# Appendix: Two-hinge model of a thin die in large-deflection three-point bending

## Premises and conventions

A die of thickness $t$ and width $b$ rests on two point supports a fixed horizontal distance $L$ apart. A vertical load $P$ presses on its centre from above. The die is weightless, its centreline is inextensible, and the supports are taken to act on the centreline. The deflection $w$ is the vertical distance from the supports down to the centre, and $\alpha$, with $0<\alpha<\pi/2$, is the angle between the die and the horizontal at a support. Bending moments are positive when they stretch the lower face. All states considered are mirror-symmetric about the load.

The supports are frictionless, so each reaction is normal to the die where it touches. Vertical balance fixes the vertical component of each reaction at $P/2$. The direction of the reaction then fixes its horizontal component,

$$H=\frac P2\tan\alpha ,$$

which points inward and compresses the die.

Take moments about the centre for the left half of the die. The vertical component has the lever arm $L/2$, and the horizontal component has the lever arm $w$. Both stretch the lower face, so the central moment is

$$M=\frac{PL}{4}+\frac{Pw}{2}\tan\alpha .$$

This step uses force balance and geometry but no elastic law. It holds for a continuous beam and for a chain of rigid links alike.

## The smallest chain with the right coefficient

Replace the die by rigid links joined by elastic hinges. Let the hinges nearest to the supports lie at a horizontal distance $d$ from them, with no other bending except at these hinges. Each outer link is straight, so $\tan\alpha=w/d$, and the central moment becomes

$$M=\frac{PL}{4}\left(1+\frac{2w^2}{Ld}\right).$$

With a single hinge, mirror symmetry puts it under the load. Then $d=L/2$, and the correction is $4w^2/L^2$.

With two hinges, $d$ can be chosen. The choice follows from the small-deflection solution of a uniform beam with bending stiffness $B$. At a distance $s$ from a support its moment is $Ps/2$ and its curvature is $Ps/(2B)$. The slope vanishes at the centre, hence

$$\alpha=\int_0^{L/2}\frac{Ps}{2B}\,ds=\frac{PL^2}{16B},\qquad
w=\int_0^{L/2}\frac{Ps^2}{2B}\,ds=\frac{PL^3}{48B}.$$

The ratio is $\alpha=3w/L$. The chain has the same ratio at small deflection if $d=L/3$. The model therefore consists of three rigid links with hinges at the third points of the span. One hinge gives the coefficient 4 and two hinges can give 6, so this is the smallest symmetric chain that shares the beam's leading correction.

## Closed solution

By symmetry the middle link stays horizontal, and its length is $L/3$. The horizontal distance from each support to the nearest hinge therefore stays $L/3$ at every deflection, while the outer links slide over the supports. This gives

$$\tan\alpha=\frac{3w}{L},\qquad
M=\frac{PL}{4}\left(1+\frac{6w^2}{L^2}\right).$$

Both equations hold in the chain without expansion in $w/L$, provided that the outer links are long enough to stay on the supports. The length needed beyond each support in the flat state is $(L/3)(1/\cos\alpha-1)$.

Each hinge turns by $\alpha$ and resists with the moment $k\alpha$. The stored energy is $U=k\alpha^2$ for the two hinges together. Frictionless supports do no work, so $P\,dw=dU$. With $w=(L/3)\tan\alpha$ this becomes

$$P\,\frac{L}{3\cos^2\alpha}=2k\alpha
\quad\Longrightarrow\quad
P=\frac{6k}{L}\,\alpha\cos^2\alpha .$$

The energy also supplies a second derivation of the central moment. Between a hinge and the centre, the middle link is horizontal and has the length $L/6$. The moment rises along it by $(P/2)(L/6)=PL/12$, and therefore

$$M=k\alpha+\frac{PL}{12}
=\frac{PL}{6\cos^2\alpha}+\frac{PL}{12}
=\frac{PL}{4}\left(1+\frac{6w^2}{L^2}\right),$$

where $1/\cos^2\alpha=1+9w^2/L^2$ was used. This agrees with the balance of forces.

At small deflection the load law reads $P=6k\alpha/L$. It matches the beam result $P=16B\alpha/L^2$ if

$$k=\frac{8B}{3L}.$$

With this stiffness the chain reproduces both the end slope and the central deflection of the uniform beam to first order in the load.

## Stress at the lower face

Assign the central section the rectangular cross-section of the die, and let the axial stress vary linearly through the thickness. The bending part at the lower face is $6M/(bt^2)$. The horizontal reaction adds the compressive part $-H/(bt)$. With $H=3Pw/(2L)$, the tensile stress is

$$\sigma=\frac{3PL}{2bt^2}\left(1+\frac{6w^2}{L^2}-\frac{wt}{L^2}\right).$$

The prefactor is the linear formula. The sum of the two corrections is positive for $w>t/6$. Under that condition the linear formula underestimates the stress at a given load. If the die breaks at the central lower face, it underestimates the strength by the same factor.

## Numbers for a model die

Take a model semiconductor die with $t=$ 75 µm on a span $L=$ 6 mm, deflected by $w=$ 0.5 mm. Its width is assumed to be 5 mm, and its bending modulus $Y$ is assumed to be 100 GPa. The bending stiffness is $B=Ybt^3/12$. The loads, moments and stresses below belong to this model die. The ratio $M/(PL/4)$ of the chain depends on $w/L$ alone.

The relative deflection is $w/L=$ 0.08333, and the end angle of the chain is 14.0 degrees. The correction $6w^2/L^2$ raises the central moment by 4.17 % above $PL/4$. The compressive term $wt/L^2$ takes back 0.104 % of the linear stress.

The load is 1.80 N. From this load the linear formula gives a stress of 576.4 MPa, while the corrected stress is 599.8 MPa. The deflection exceeds $t/6=$ 12.5 µm, so the condition for an underestimate is met. Each outer link needs 61.6 µm of length beyond its support in the flat state.

## Comparison with the continuous beam

Now let the whole die bend with the uniform stiffness $B$. Let $s$ be the arc length from the left support and $\theta(s)$ the downward slope angle, which falls from $\alpha$ at the support to zero at the centre. The internal force has the constant magnitude $R=P/(2\cos\alpha)$ and is normal to the die at the support. Hence

$$\frac{dM}{ds}=R\cos(\alpha-\theta),\qquad B\frac{d\theta}{ds}=-M .$$

Elimination of $s$ and integration from the support, where $M=0$, give

$$M^2=2BR\sin(\alpha-\theta).$$

The span and the deflection follow from $L/2=\int\cos\theta\,ds$ and $w=\int\sin\theta\,ds$ over the left half. Write $u=\alpha-\theta$, $S=\sin\alpha$ and $C=\cos\alpha$. Then

$$\frac L2=\sqrt{\frac{B}{2R}}\int_0^\alpha\frac{\cos(\alpha-u)}{\sqrt{\sin u}}\,du,\qquad
w=\sqrt{\frac{B}{2R}}\int_0^\alpha\frac{\sin(\alpha-u)}{\sqrt{\sin u}}\,du .$$

The addition theorems reduce both integrals to $\int_0^\alpha\cos u/\sqrt{\sin u}\,du=2\sqrt S$ and

$$\int_0^\alpha\sqrt{\sin u}\,du=\frac23S^{3/2}F,\qquad
F={}_2F_1\!\left(\tfrac12,\tfrac34;\tfrac74;S^2\right).$$

The second result follows from the substitution $y=\sin u$ and the binomial series of $(1-y^2)^{-1/2}$. The ratio of deflection to span is

$$\frac wL=\frac S2\,\frac{3-CF}{3C+S^2F}
=\frac{\alpha}{3}\left(1+\frac{\alpha^2}{7}+\dots\right).$$

Inversion of the series and insertion into the general moment equation yield

$$\tan\alpha=\frac{3w}{L}\left(1+\frac{12}{7}\frac{w^2}{L^2}+\dots\right),\qquad
M=\frac{PL}{4}\left(1+\frac{6w^2}{L^2}+\frac{72}{7}\frac{w^4}{L^4}+\dots\right).$$

The chain and the beam thus share the term $6w^2/L^2$. In the chain the series ends there, while the beam adds a positive fourth-order term.

For a numerical comparison at the same $w$, the closed relation for $w/L$ is solved for $\alpha$. Let $f=1+(2w/L)\tan\alpha$ be the factor in $M=(PL/4)f$. At the centre $M^2=BP\tan\alpha$, so the beam carries the load

$$P=\frac{16B\tan\alpha}{L^2f^2}.$$

Its stress is again $6M/(bt^2)-H/(bt)$.

| Quantity at the same deflection | Two-hinge chain | Continuous beam |
|---|---:|---:|
| End angle (degrees) | 14.04 | 14.20 |
| $M/(PL/4)$ | 1.0417 | 1.0422 |
| Load $P$ (N) | 1.801 | 1.820 |
| Central moment $M$ (N mm) | 2.815 | 2.845 |
| Stress at the lower face (MPa) | 599.8 | 606.3 |

The moment factor of the beam exceeds that of the chain by 0.0481 %. The loads differ by 1.03 %, because the two systems distribute their bending differently.

## Given load and given deflection

The direction of the error depends on which reading enters the linear theory. If the deflection is used instead of the load, the linear central moment is $M_w=12Bw/L^2$. For the chain the closed solution gives

$$\frac{M}{M_w}=\frac{\alpha}{\tan\alpha}\,\frac{1+6w^2/L^2}{1+9w^2/L^2}
=1-\frac{6w^2}{L^2}+\dots$$

Both factors are below one for $0<\alpha<\pi/2$, so the linear theory overestimates the moment at a given deflection. For the continuous beam the corresponding ratio is

$$\frac{M}{M_w}=\frac{L\tan\alpha}{3wf}
=1-\frac{30}{7}\frac{w^2}{L^2}+\dots$$

The sign is the same, but the coefficient differs. The chain therefore reproduces the leading correction to the moment at a given load, but not the leading correction at a given deflection. For the model die the ratios are 0.9607 for the chain and 0.9711 for the beam.

The load alone does not determine the state of the chain. Its derivative $dP/d\alpha$ vanishes where

$$2\alpha\tan\alpha=1 .$$

The left side rises steadily from zero without bound, so there is one root in $0<\alpha<\pi/2$. The load rises up to this angle and then falls towards zero. Every positive load below the maximum belongs to two equilibrium deflections, provided that the outer links are long enough. The measured $w$ selects between them in the moment formula.

The load $P$ is plotted against the deflection $w$ for the chain and the continuous beam, with $t=$ 75 µm, $L=$ 6 mm, $b=$ 5 mm and $Y=$ 100 GPa held fixed. The horizontal line at 1.80 N meets the curve of the chain twice, first at the model die's deflection of 0.5 mm and again on the falling branch. The beam's load also passes through a maximum, and at large deflections it lies below that of the chain.

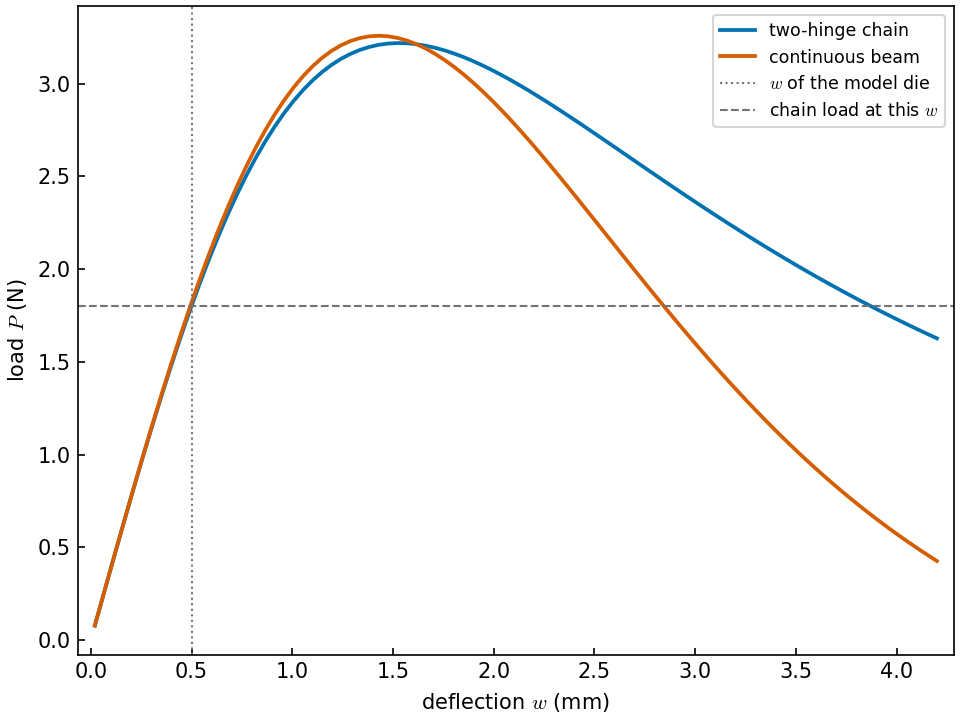

For the model die the maximum load of the chain is 3.22 N at a deflection of 1.53 mm. The deflection of 0.5 mm lies on the rising branch. There the load and the deflection together give the central moment $M=(PL/4)(1+6w^2/L^2)$ of the chain, and the same expression gives the central moment of the continuous beam through second order in $w/L$.